# Appendix. Exact length and energy laws of the implicit midpoint scheme

## 1. Premises and conventions

A magnetic body is divided into $N$ cells of equal volume $V$ and saturation magnetisation $M_s$. Cell $i$ carries the moment $\mu\,\mathbf m_i$, where $\mu=M_sV$ and $\mathbf m_i$ is a unit vector at the initial time. The symbol $m$ without an index stands for the whole set $(\mathbf m_1,\dots,\mathbf m_N)$. SI units are used. The derivation rests on three premises.

**P1. Dynamics.** Each cell obeys the Gilbert equation

$$
\dot{\mathbf m}_i=-\gamma\,\mathbf m_i\times\mathbf B_i+\alpha\,\mathbf m_i\times\dot{\mathbf m}_i,
\qquad
\mathbf B_i=-\frac1\mu\frac{\partial E}{\partial\mathbf m_i}.
\tag{A1}
$$

Here $E$ is the total energy, and the effective field $\mathbf B_i$ is measured in tesla. The constant $\gamma>0$ is the magnitude of the gyromagnetic ratio in rad/(s T), and the constant $\alpha\ge0$ is the Gilbert damping. No current-induced torque and no thermal field acts.

**P2. Energy.** The energy has no explicit time dependence and is a polynomial of at most second degree,

$$
E(m)=E_0+\sum_i\mathbf c_i\cdot\mathbf m_i+\frac12\sum_{i,j}\mathbf m_i\cdot A_{ij}\,\mathbf m_j,
\qquad A_{ji}=A_{ij}^{\mathsf T},
\tag{A2}
$$

with constant vectors $\mathbf c_i$ and constant $3\times3$ matrices $A_{ij}$. The symmetry condition is no restriction, because an antisymmetric part cancels from the double sum. The form (A2) contains the Zeeman energy in a static field, which is linear, as well as second-order uniaxial anisotropy and bilinear exchange and dipolar couplings. Differentiation, using the symmetry, gives

$$
\mathbf B_i(m)=-\frac1\mu\Big(\mathbf c_i+\sum_jA_{ij}\,\mathbf m_j\Big).
\tag{A3}
$$

Equations (A2) and (A3) define the energy and the field for vectors of any length.

**P3. Time step.** A step of size $\Delta t>0$ leads from $m$ to a new state $m'$. With the increment and the midpoint

$$
\Delta\mathbf m_i=\mathbf m_i'-\mathbf m_i,
\qquad
\bar{\mathbf m}_i=\tfrac12(\mathbf m_i'+\mathbf m_i),
$$

the implicit midpoint rule replaces $\dot{\mathbf m}_i$ in (A1) by $\Delta\mathbf m_i/\Delta t$ and every undifferentiated $\mathbf m_i$ by $\bar{\mathbf m}_i$:

$$
\Delta\mathbf m_i=-\gamma\Delta t\;\bar{\mathbf m}_i\times\bar{\mathbf B}_i+\alpha\,\bar{\mathbf m}_i\times\Delta\mathbf m_i,
\qquad
\bar{\mathbf B}_i=\mathbf B_i(\bar m).
\tag{A4}
$$

The midpoint is not normalised, and $m'$ is taken to satisfy these $3N$ equations without residual.

Two energies that differ by a sum of terms $\lambda_i(|\mathbf m_i|^2-1)$ agree on unit vectors, and they also give the same step. Such a term changes $\bar{\mathbf B}_i$ by $-2\lambda_i\bar{\mathbf m}_i/\mu$, which is parallel to $\bar{\mathbf m}_i$ and drops out of the cross product in (A4).

## 2. The laws of the continuous equation

Equation (A1) can be written as a single cross product,

$$
\dot{\mathbf m}_i=\mathbf m_i\times(\alpha\dot{\mathbf m}_i-\gamma\mathbf B_i).
$$

A cross product is orthogonal to both of its factors. Orthogonality to the first factor gives $\mathbf m_i\cdot\dot{\mathbf m}_i=0$, so that $|\mathbf m_i|$ is constant. Orthogonality to the second gives $\gamma\,\mathbf B_i\cdot\dot{\mathbf m}_i=\alpha|\dot{\mathbf m}_i|^2$. Since $E$ has no explicit time dependence, the chain rule yields

$$
\frac{dE}{dt}=-\mu\sum_i\mathbf B_i\cdot\dot{\mathbf m}_i=-\frac{\alpha\mu}{\gamma}\sum_i|\dot{\mathbf m}_i|^2 .
\tag{A5}
$$

This argument has three ingredients: two orthogonality relations and the chain rule. The next two sections establish a discrete counterpart of each.

## 3. The length law

The step (A4) is again a single cross product:

$$
\Delta\mathbf m_i=\bar{\mathbf m}_i\times\mathbf w_i,
\qquad
\mathbf w_i=\alpha\,\Delta\mathbf m_i-\gamma\Delta t\,\bar{\mathbf B}_i .
\tag{A6}
$$

Hence $\bar{\mathbf m}_i\cdot\Delta\mathbf m_i=0$. By the definitions of midpoint and increment,

$$
2\,\bar{\mathbf m}_i\cdot\Delta\mathbf m_i=(\mathbf m_i'+\mathbf m_i)\cdot(\mathbf m_i'-\mathbf m_i)=|\mathbf m_i'|^2-|\mathbf m_i|^2 .
$$

The left side vanishes, and therefore

$$
\boxed{\;|\mathbf m_i'|=|\mathbf m_i|\quad\text{for every cell } i.\;}
\tag{A7}
$$

By induction, vectors that start with unit length keep it through any number of steps. The proof uses neither the size of $\Delta t$ nor the form of $\bar{\mathbf B}_i$, so the length law does not depend on P2.

The parallelogram identity then gives $|\bar{\mathbf m}_i|^2=1-\tfrac14|\Delta\mathbf m_i|^2$. The midpoint of a cell that moves lies inside the unit sphere, which is why the field had to be defined there.

## 4. The energy law

**Work done by the field.** The second orthogonality relation contained in (A6) is $\mathbf w_i\cdot\Delta\mathbf m_i=0$. Written out, it reads

$$
\bar{\mathbf B}_i\cdot\Delta\mathbf m_i=\frac{\alpha}{\gamma\Delta t}\,|\Delta\mathbf m_i|^2 .
\tag{A8}
$$

It holds for each cell separately, whatever the length of $\bar{\mathbf m}_i$.

**Discrete chain rule.** Insert $\mathbf m_i'=\bar{\mathbf m}_i+\tfrac12\Delta\mathbf m_i$ and $\mathbf m_i=\bar{\mathbf m}_i-\tfrac12\Delta\mathbf m_i$ into (A2). The coefficients are the same at both ends of the step because the energy is independent of time. Using $A_{ji}=A_{ij}^{\mathsf T}$ to combine the two mixed terms, one finds

$$
E\big(\bar m\pm\tfrac12\Delta m\big)=E(\bar m)\pm\frac12\sum_i\Delta\mathbf m_i\cdot\Big(\mathbf c_i+\sum_jA_{ij}\bar{\mathbf m}_j\Big)+\frac18\sum_{i,j}\Delta\mathbf m_i\cdot A_{ij}\,\Delta\mathbf m_j .
$$

The expansion ends here, since $E$ is of second degree. The first and last terms are the same for both signs and cancel in the difference. By (A3), the bracket in the middle term equals $-\mu\bar{\mathbf B}_i$. Thus

$$
E(m')-E(m)=-\mu\sum_i\bar{\mathbf B}_i\cdot\Delta\mathbf m_i .
\tag{A9}
$$

This identity holds for any two states, whether or not they are connected by a step of the scheme.

**Result.** Substituting (A8) into (A9) and restoring $\mu=M_sV$ gives

$$
\boxed{\;E(m')-E(m)=-\frac{\alpha M_sV}{\gamma\,\Delta t}\sum_i|\mathbf m_i'-\mathbf m_i|^2 .\;}
\tag{A10}
$$

No expansion in $\Delta t$ has been made, so (A10) is exact for every solution of (A4) at every step size. Divided by $\Delta t$, it is the continuous law (A5) with each time derivative replaced by its difference quotient.

**Role of the degree.** The restriction to second degree enters through (A9) alone. To see its effect, add a term $K_4Vz^4$ to the energy, where $z$ is one Cartesian component of one cell, and evaluate its field at the midpoint as before. Equations (A7) and (A8) are unchanged. The binomial theorem, however, gives

$$
z'^4-z^4=4\bar z^3\,\Delta z+\bar z\,(\Delta z)^3 ,
$$

and the midpoint field accounts for just the first term on the right. The right side of (A10) then acquires the remainder $K_4V\bar z(\Delta z)^3$, which has the sign of $K_4\bar z\,\Delta z$.

## 5. Existence and uniqueness of the step

Equations (A7) and (A10) are statements about solutions of a nonlinear system. It remains to show that a solution exists for every $\Delta t$.

Since $\Delta\mathbf m_i=2(\bar{\mathbf m}_i-\mathbf m_i)$, the damping term contains $\bar{\mathbf m}_i\times\Delta\mathbf m_i=2\,\mathbf m_i\times\bar{\mathbf m}_i$. Dividing (A4) by 2 therefore gives the equivalent system

$$
\bar{\mathbf m}_i-\mathbf a_i(\bar m)\times\bar{\mathbf m}_i=\mathbf m_i,
\qquad
\mathbf a_i(x)=\alpha\,\mathbf m_i+\tfrac12\gamma\Delta t\,\mathbf B_i(x).
\tag{A11}
$$

Consider first the linear equation $\mathbf y-\mathbf a\times\mathbf y=\mathbf m$ for a fixed vector $\mathbf a$. Its two terms on the left are orthogonal, so

$$
|\mathbf y-\mathbf a\times\mathbf y|^2=|\mathbf y|^2+|\mathbf a\times\mathbf y|^2\ge|\mathbf y|^2 .
\tag{A12}
$$

The linear map is thus invertible, and the solution obeys $|\mathbf y|\le|\mathbf m|=1$. The scalar product of the equation with $\mathbf a$ gives $\mathbf a\cdot\mathbf y=\mathbf a\cdot\mathbf m$. Its vector product with $\mathbf a$ gives $\mathbf a\times\mathbf y-(\mathbf a\cdot\mathbf y)\mathbf a+|\mathbf a|^2\mathbf y=\mathbf a\times\mathbf m$. Eliminating $\mathbf a\times\mathbf y=\mathbf y-\mathbf m$ leaves

$$
\mathbf y=\frac{\mathbf m+\mathbf a\times\mathbf m+(\mathbf a\cdot\mathbf m)\,\mathbf a}{1+|\mathbf a|^2}.
\tag{A13}
$$

**Existence.** For a trial midpoint $x$ with all $|\mathbf x_i|\le1$, let $\boldsymbol\Phi_i(x)$ be the vector (A13) formed with $\mathbf m=\mathbf m_i$ and $\mathbf a=\mathbf a_i(x)$. The map $\Phi$ is continuous, and by (A12) it sends the product of $N$ closed unit balls into itself. This set is compact and convex, so Brouwer's theorem provides a fixed point $\bar m$. A fixed point solves (A11), and $m'=2\bar m-m$ then solves (A4). A step therefore exists for every $\Delta t>0$.

**Uniqueness.** Define

$$
\|x\|=\max_i|\mathbf x_i|,
\qquad
L=\frac1\mu\max_i\sum_j\|A_{ij}\|,
$$

where $\|A_{ij}\|$ is the spectral norm. By (A3), two trial midpoints $x$ and $\tilde x$ satisfy $|\mathbf B_i(x)-\mathbf B_i(\tilde x)|\le L\|x-\tilde x\|$. Put $\mathbf D_i=\boldsymbol\Phi_i(x)-\boldsymbol\Phi_i(\tilde x)$ and subtract the two linear equations that define these vectors:

$$
\mathbf D_i-\mathbf a_i(x)\times\mathbf D_i=\big[\mathbf a_i(x)-\mathbf a_i(\tilde x)\big]\times\boldsymbol\Phi_i(\tilde x).
$$

With (A12) and $|\boldsymbol\Phi_i|\le1$, this implies $|\mathbf D_i|\le\tfrac12\gamma\Delta t\,L\,\|x-\tilde x\|$. Hence $\Phi$ is a contraction if

$$
\gamma L\,\Delta t<2 .
\tag{A14}
$$

Under this sufficient condition, Banach's theorem shows that the step is unique and that repeated application of $\Phi$ converges to its midpoint.

## 6. Consequences

**Undamped motion.** For $\alpha=0$, equation (A10) gives $E(m')=E(m)$. The scheme then conserves the energy and all $N$ lengths together.

**Damped motion.** For $\alpha>0$ the energy falls unless every $\Delta\mathbf m_i$ vanishes. By (A4), vanishing increments require $\mathbf m_i\times\mathbf B_i(m)=0$ in every cell, which is the condition of equilibrium. Every step from a state that is not an equilibrium thus lowers the energy strictly.

**Long times.** Let $m^0,m^1,\dots$ be successive states at fixed $\Delta t$ and $\alpha>0$. Summing (A10) over $P$ steps gives

$$
\sum_{n=0}^{P-1}\sum_i|\mathbf m_i^{n+1}-\mathbf m_i^n|^2=\frac{\gamma\Delta t}{\alpha\mu}\big[E(m^0)-E(m^P)\big].
$$

By (A7) the states stay on a product of unit spheres, where the continuous function $E$ is bounded below. The series therefore converges and the increments tend to zero. Equation (A4) then forces $\bar{\mathbf m}_i\times\bar{\mathbf B}_i\to0$, and by continuity every accumulation point of the sequence is an equilibrium.

**Largest loss per step.** Two unit vectors differ by at most 2 in norm, so (A10) implies

$$
0\le E(m)-E(m')\le\frac{4N\alpha M_sV}{\gamma\,\Delta t}.
\tag{A15}
$$

The upper bound tends to zero as $\Delta t\to\infty$. A sufficiently long step therefore removes less energy than the damped continuous motion from a non-equilibrium state does in the same time, although it obeys both laws.

## 7. The uniaxial macrospin

Take one cell, drop its index, and let $z=\mathbf m\cdot\mathbf e_z$ be the component along the easy axis. With an effective anisotropy constant $K>0$,

$$
E=KV(1-z^2),
\qquad
\mathbf B=B_K\,z\,\mathbf e_z,
\qquad
B_K=\frac{2K}{M_s}.
$$

This energy has the form (A2), with $L=B_K$. In terms of the reduced step $h=\gamma B_K\Delta t$, the uniqueness condition (A14) is $h<2$, and the energy law becomes

$$
E(\mathbf m)-E(\mathbf m')=\frac{2\alpha KV}{h}\,|\Delta\mathbf m|^2\le\frac{8\alpha KV}{h}.
\tag{A16}
$$

**Reduction of the step to a cubic.** Let $u=\bar{\mathbf m}\cdot\mathbf e_z$ and $\beta=hu/2$. The vector in (A11) is then $\mathbf a=\alpha\mathbf m+\beta\mathbf e_z$, for which

$$
\mathbf a\cdot\mathbf m=\alpha+\beta z,
\qquad
a_z=\alpha z+\beta,
\qquad
|\mathbf a|^2=\alpha^2+2\alpha\beta z+\beta^2 .
$$

The product $\mathbf a\times\mathbf m=\beta\,\mathbf e_z\times\mathbf m$ has no axial component. The axial component of (A13) therefore reads

$$
u\,(1+|\mathbf a|^2)=z+(\alpha+\beta z)(\alpha z+\beta).
$$

Subtracting $z(1+|\mathbf a|^2)$ from both sides leaves $\alpha\beta(1-z^2)$ on the right, so that

$$
(u-z)\Big(1+\alpha^2+\alpha hzu+\tfrac14h^2u^2\Big)=\tfrac12\alpha h\,u\,(1-z^2).
\tag{A17}
$$

Each real root $u$ fixes $\mathbf a$. Equation (A13) then gives $\bar{\mathbf m}$, and the new state is $\mathbf m'=2\bar{\mathbf m}-\mathbf m$. This construction makes no use of the energy law.

The cubic also shows that uniqueness does not extend to all step sizes. For $z=0$ and $\alpha>0$, its roots are

$$
u=0,
\qquad
u=\pm\frac2h\sqrt{\tfrac12\alpha h-1-\alpha^2},
$$

and all three are real and distinct when $h>2(1+\alpha^2)/\alpha$. Each of the three steps obeys (A7) and (A10).

**Continuous solution.** Take the vector product of $\mathbf m$ with (A1), use $\mathbf m\times(\mathbf m\times\dot{\mathbf m})=-\dot{\mathbf m}$, and substitute the result back into (A1):

$$
(1+\alpha^2)\,\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B-\alpha\gamma\,\mathbf m\times(\mathbf m\times\mathbf B).
$$

With $\tau=\gamma B_Kt$, the axial component is $dz/d\tau=\alpha z(1-z^2)/(1+\alpha^2)$. Hence $z^2$ obeys a logistic equation, whose solution with $z(0)=z_0$ is

$$
z^2(\tau)=\frac{z_0^2}{z_0^2+(1-z_0^2)\exp\!\big[-2\alpha\tau/(1+\alpha^2)\big]} .
\tag{A18}
$$

During one interval $\Delta t$, the continuous motion loses the energy $KV[z^2(h)-z_0^2]$.

## 8. Numerical illustration

A CoFeB free layer is modelled as a macrospin in the shape of a disc, with its easy axis along the disc normal. All of its parameters are assumed, so the results belong to the model and not to the material. The assumed diameter is 40 nm and the assumed thickness is 1.2 nm. The assumed magnetic parameters are $M_s$ = 10⁶ A/m, $K$ = 2 × 10⁵ J/m³, $\alpha$ = 0.01 and $\gamma$ = 1.76 × 10¹¹ rad/(s T). They give $B_K$ = 0.400 T and a barrier $KV$ = 1.88 eV.

The initial state is $\mathbf m=\big(\sqrt{1-z_0^2},\,0,\,z_0\big)$ with $z_0$ = 0.5. One step is taken from this state for each of four step sizes. The two shorter steps are unique because $h<2$. For the two longer steps the discriminant of the cubic (A17) is negative, so it has a single real root and these steps are unique as well.

The table gives the energy loss in three forms. The direct loss is $KV(z'^2-z_0^2)$, with $\mathbf m'$ from (A17) and (A13). The loss from the law is $\alpha M_sV|\Delta\mathbf m|^2/(\gamma\Delta t)$. The continuous loss follows from (A18) over the same time.

| $\Delta t$ (ps) | $h$ | $\lvert\Delta\mathbf m\rvert^2$ | Direct loss (meV) | Loss from the law (meV) | Continuous loss (meV) |
|---|---|---|---|---|---|
| 1 | 0.0704 | 9.292 × 10⁻⁴ | 0.496923 | 0.496923 | 0.497077 |
| 10 | 0.704 | 0.09042 | 4.83545 | 4.83545 | 4.98649 |
| 100 | 7.04 | 2.265 | 12.1133 | 12.1133 | 51.4150 |
| 1000 | 70.4 | 2.989 | 1.59825 | 1.59825 | 614.981 |

In every row the computed $|\mathbf m'|$ differs from 1 by less than 10⁻⁸, and the direct loss agrees with the loss from the law, as (A7) and (A10) require.

Agreement with the continuous motion, by contrast, depends on the step size. At 1 ps the discrete loss falls short of the continuous loss by a fraction 3.1 × 10⁻⁴, and at 10 ps by a fraction 0.030. At 1000 ps the bound (A16) limits the loss in one step to 2.14 meV, less than a hundredth of the 615 meV lost by the continuous motion. That step satisfies the length law and the energy law exactly, yet it does not reproduce the rate of relaxation.

The discrete loss follows the continuous loss at short steps, passes through a maximum, and then falls roughly as $1/\Delta t$ beneath the bound (A16), while the continuous loss keeps growing. The figure shows these three quantities against the step size for a single step from $z_0$ = 0.5, with $\alpha$ = 0.01 and the other parameters as above. The vertical line marks $h=2$, or $\Delta t$ = 28.4 ps, where the sufficient condition for uniqueness (A14) ends.

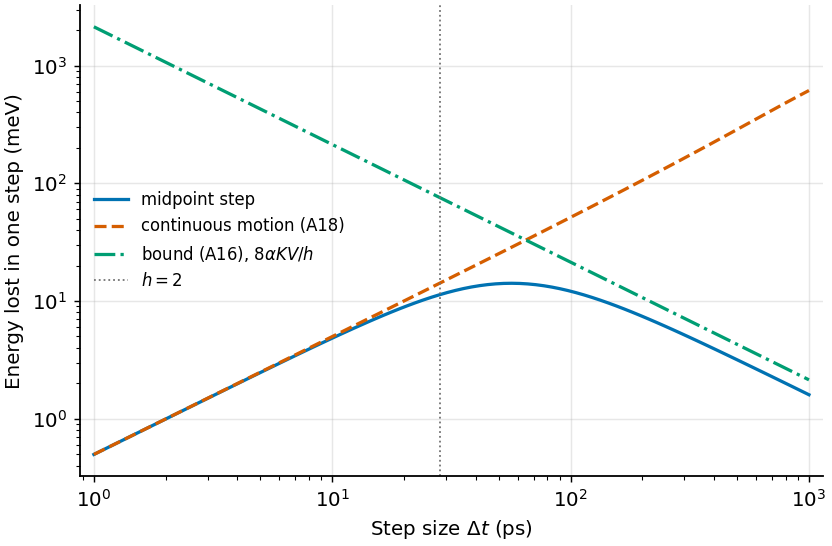

